# Appendix: Magnon heat capacity of ferro- and antiferromagnets

## 1. Premises and conventions

Spins of quantum number $S$ occupy the $N$ sites of a simple cubic lattice with constant $a$, volume $V=Na^3$ and periodic boundaries. Spin operators are measured in units of $\hbar$. Each nearest-neighbour pair $\langle ij\rangle$ is counted once, and $J>0$:

$$H_{\rm F}=-J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j,\qquad H_{\rm AF}=+J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j .$$

The further premises are these.

1. There is no applied field, anisotropy or dipolar coupling.
2. The ferromagnet is expanded about the fully aligned state, the antiferromagnet about the state with two opposite sublattices A (up) and B (down). Terms up to second order in the boson operators are kept.
3. The mode at $\mathbf k=0$ is omitted.
4. The limit $V\to\infty$ is taken first, at fixed temperature $T$. The leading term for $T\to0$ is then sought, at fixed $S$, $J$ and $a$.

$C$ denotes the magnon part of the heat capacity at constant volume. With six neighbours per site, define

$$\gamma_{\mathbf k}=\tfrac13(\cos k_xa+\cos k_ya+\cos k_za).$$

## 2. Ferromagnetic dispersion

The Holstein–Primakoff representation, with its square root expanded, gives to the required order

$$S_i^z=S-a_i^\dagger a_i,\qquad S_i^+\simeq\sqrt{2S}\,a_i,\qquad S_i^-\simeq\sqrt{2S}\,a_i^\dagger .$$

Since $\mathbf S_i\cdot\mathbf S_j=S_i^zS_j^z+\frac12(S_i^+S_j^-+S_i^-S_j^+)$, one bond contributes

$$\mathbf S_i\cdot\mathbf S_j\simeq S^2-S(a_i^\dagger a_i+a_j^\dagger a_j)+S(a_i^\dagger a_j+a_j^\dagger a_i).$$

Insert $a_i=N^{-1/2}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf r_i}a_{\mathbf k}$. Each site belongs to six bonds, so the on-site terms give $6JS$. The hopping terms give $-6JS\gamma_{\mathbf k}$. Hence

$$H_{\rm F}\simeq\text{const}+\sum_{\mathbf k}E_{\mathbf k}a_{\mathbf k}^\dagger a_{\mathbf k},\qquad E_{\mathbf k}=6JS(1-\gamma_{\mathbf k}).$$

Expanding the cosines gives $1-\gamma_{\mathbf k}= k^2a^2/6+O(k^4)$, and therefore

$$E_{\mathbf k}\to Dk^2,\qquad D=JSa^2 .$$

There is one branch, with $\mathbf k$ in the first Brillouin zone of the cubic lattice.

## 3. Antiferromagnetic dispersion

Sublattice A keeps the representation above. On sublattice B the roles of raising and lowering are exchanged:

$$S_j^z=-S+b_j^\dagger b_j,\qquad S_j^+\simeq\sqrt{2S}\,b_j^\dagger,\qquad S_j^-\simeq\sqrt{2S}\,b_j .$$

Every bond joins an A site $i$ to a B site $j$, and contributes

$$\mathbf S_i\cdot\mathbf S_j\simeq-S^2+S(a_i^\dagger a_i+b_j^\dagger b_j)+S(a_ib_j+a_i^\dagger b_j^\dagger).$$

Each sublattice has $N/2$ sites. With $a_i=\sqrt{2/N}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf r_i}a_{\mathbf k}$ and $b_j=\sqrt{2/N}\sum_{\mathbf k}e^{-i\mathbf k\cdot\mathbf r_j}b_{\mathbf k}$,

$$H_{\rm AF}\simeq\text{const}+6JS\sum_{\mathbf k}\left[a_{\mathbf k}^\dagger a_{\mathbf k}+b_{\mathbf k}^\dagger b_{\mathbf k}+\gamma_{\mathbf k}(a_{\mathbf k}b_{\mathbf k}+a_{\mathbf k}^\dagger b_{\mathbf k}^\dagger)\right].$$

Here $\mathbf k$ takes $N/2$ values in the magnetic zone, which is the first Brillouin zone of one sublattice. The Bogoliubov transformation

$$a_{\mathbf k}=\cosh\theta\,\alpha_{\mathbf k}-\sinh\theta\,\beta_{\mathbf k}^\dagger,\qquad b_{\mathbf k}=\cosh\theta\,\beta_{\mathbf k}-\sinh\theta\,\alpha_{\mathbf k}^\dagger$$

preserves the boson commutators because $\cosh^2\theta-\sinh^2\theta=1$. In the bracket, the coefficient of $\alpha_{\mathbf k}\beta_{\mathbf k}$ and of its conjugate becomes $-\sinh2\theta+\gamma_{\mathbf k}\cosh2\theta$. It vanishes for $\tanh2\theta=\gamma_{\mathbf k}$, which has a solution because $|\gamma_{\mathbf k}|<1$ for $\mathbf k\neq0$ in the magnetic zone. Indeed, $|\gamma_{\mathbf k}|=1$ requires all three cosines to equal $+1$ or all three to equal $-1$. Such points are reciprocal-lattice vectors of the sublattice, and the first zone contains none of them except $\mathbf k=0$.

The coefficient of both $\alpha_{\mathbf k}^\dagger\alpha_{\mathbf k}$ and $\beta_{\mathbf k}^\dagger\beta_{\mathbf k}$ is

$$\cosh2\theta-\gamma_{\mathbf k}\sinh2\theta=\frac1{\cosh2\theta}=\sqrt{1-\gamma_{\mathbf k}^2}.$$

The two branches are therefore degenerate, with

$$E_{\mathbf k}=6JS\sqrt{1-\gamma_{\mathbf k}^2}.$$

At small $k$, $1-\gamma_{\mathbf k}^2=(1-\gamma_{\mathbf k})(1+\gamma_{\mathbf k})\to k^2a^2/3$, so that

$$E_{\mathbf k}\to\hbar ck,\qquad \hbar c=2\sqrt3\,JSa .$$

In this appendix $c$ is the magnon velocity.

The small-$k$ expansion of the two dispersions is compared with the full $E_{\mathbf k}$ in the figure, for $\mathbf k$ along a cube edge and with energies in units of $6JS$. The ferromagnetic branch starts quadratically and the antiferromagnetic one linearly. Towards the zone boundary both full curves flatten and fall well below their limiting forms.

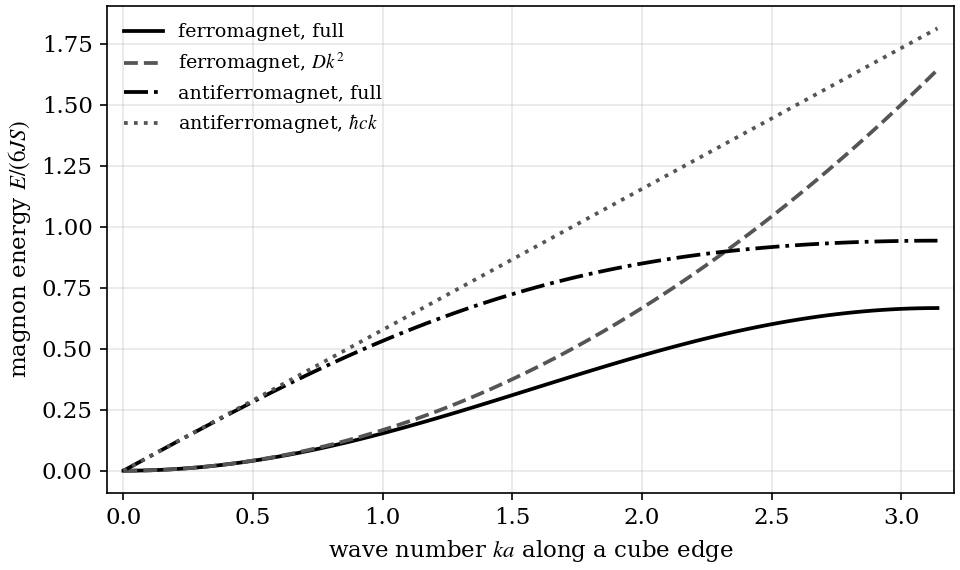

## 4. Heat capacity as an integral over the zone

The thermal average is taken with the weight $e^{-H/k_BT}$ over all occupation numbers, without a constraint on the number of magnons. The mean occupation is then $(e^{E_{\mathbf k}/k_BT}-1)^{-1}$, with zero chemical potential. The harmonic energies $E_{\mathbf k}$ do not depend on $T$, and the constants in $H$ drop out on differentiation. One mode contributes

$$\frac{\partial}{\partial T}\frac{E_{\mathbf k}}{e^{E_{\mathbf k}/k_BT}-1}=k_B\,f\!\left(\frac{E_{\mathbf k}}{k_BT}\right),\qquad f(x)=\frac{x^2e^x}{(e^x-1)^2}=\left[\frac{x/2}{\sinh(x/2)}\right]^2 .$$

With $f(0)=1$ the function is continuous and bounded. In both magnets the allowed wave vectors have density $V/(2\pi)^3$. For $V\to\infty$ the sum becomes an integral, and the single omitted mode does not affect its value:

$$\frac CV=g\,k_B\int_{\rm zone}\frac{d^3k}{(2\pi)^3}\,f\!\left(\frac{E_{\mathbf k}}{k_BT}\right),$$

where $g$ is the number of branches.

## 5. The low-temperature limit

Both dispersions have the form $E_{\mathbf k}\to Ak^p$ for $k\to0$. The ferromagnet has $p=2$, $A=D$, $g=1$; the antiferromagnet has $p=1$, $A=\hbar c$, $g=2$. Substitute $\mathbf k=(k_BT/A)^{1/p}\mathbf q$:

$$\frac CV=g\,k_B\left(\frac{k_BT}{A}\right)^{3/p}\int_{\rm scaled\ zone}\frac{d^3q}{(2\pi)^3}\,f\!\left(\frac{E_{\mathbf k}}{k_BT}\right).$$

As $T\to0$ the scaled zone grows to cover all of $\mathbf q$ space, and at fixed $\mathbf q$ the argument of $f$ tends to $q^p$. The limit may be taken under the integral for the following reason. The ratio $E_{\mathbf k}/(Ak^p)$, set to 1 at $\mathbf k=0$, is continuous and positive on the closed zone, so it has a minimum $m>0$. Since $\sinh(y)/y$ increases for $y>0$, $f$ decreases, and the integrand is bounded by $f(mq^p)$. This bound is integrable over all space and independent of $T$, so the dominated convergence theorem applies.

In the limiting integral, $d^3q=4\pi q^2dq$. With $x=q^p$, $q^2dq=p^{-1}x^{3/p-1}dx$, and

$$\int\frac{d^3q}{(2\pi)^3}f(q^p)=\frac1{2\pi^2p}\int_0^\infty\frac{x^{s}e^x}{(e^x-1)^2}\,dx,\qquad s=1+\frac3p .$$

For $x>0$, $e^x/(e^x-1)^2=\sum_{n=1}^\infty n\,e^{-nx}$. All terms are positive, so sum and integral may be exchanged:

$$\int_0^\infty\frac{x^se^x}{(e^x-1)^2}\,dx=\sum_{n=1}^\infty n\,\frac{\Gamma(s+1)}{n^{s+1}}=\Gamma(s+1)\,\zeta(s),\qquad s>1 .$$

The leading term is therefore

$$\frac CV=\frac{g\,k_B}{2\pi^2p}\,\Gamma\!\left(2+\frac3p\right)\zeta\!\left(1+\frac3p\right)\left(\frac{k_BT}{A}\right)^{3/p}.$$

## 6. The two laws

**Ferromagnet.** Here $s=5/2$ and $\Gamma(7/2)=15\sqrt\pi/8$. The prefactor is $15\,\zeta(5/2)/(32\pi^{3/2})$, which can be written with $(4\pi)^{3/2}=8\pi^{3/2}$ as

$$\boxed{\frac CV=\frac{15}{4}\,\zeta\!\left(\tfrac52\right)k_B\left(\frac{k_BT}{4\pi D}\right)^{3/2}}$$

The numerical coefficient of $k_B(k_BT/D)^{3/2}$ is 0.113.

**Antiferromagnet.** Here $s=4$, $\Gamma(5)=24$ and $\zeta(4)=\pi^4/90$. Each branch gives $2\pi^2/15$, and the two branches together give

$$\boxed{\frac CV=\frac{4\pi^2}{15}\,k_B\left(\frac{k_BT}{\hbar c}\right)^3}$$

The numerical coefficient of $k_B(k_BT/\hbar c)^3$ is 2.63.

## 7. Illustration: a model of RbMnF₃

RbMnF₃, a nearly isotropic cubic antiferromagnet, is represented by the isotropic model of Section 3. The assumed parameters are a spin $S=$ 2.5, a lattice constant $a=$ 0.4 nm and an exchange constant $J=$ 0.6 meV per pair. The temperature is 2 K.

The magnon velocity follows from

$$\hbar c=2\sqrt3\,JSa,$$

which gives $\hbar c=$ 2.08 meV nm, or $c=$ 3160 m/s. The thermal energy is $k_BT=$ 0.172 meV, and its ratio to the top of the magnon band, $6JS$, is 0.0191.

The thermal wave number $k_BT/\hbar c$ is 0.0829 nm⁻¹. The antiferromagnetic law then gives

$C/V=$ 20.7 J K⁻¹ m⁻³.

Each spin occupies a volume $a^3$. Multiplication by $N_{\rm A}a^3$, with $N_{\rm A}$ the Avogadro constant, gives the leading low-temperature magnon heat capacity of the model per mole of spins: **7.98 × 10⁻⁴ J mol⁻¹ K⁻¹**.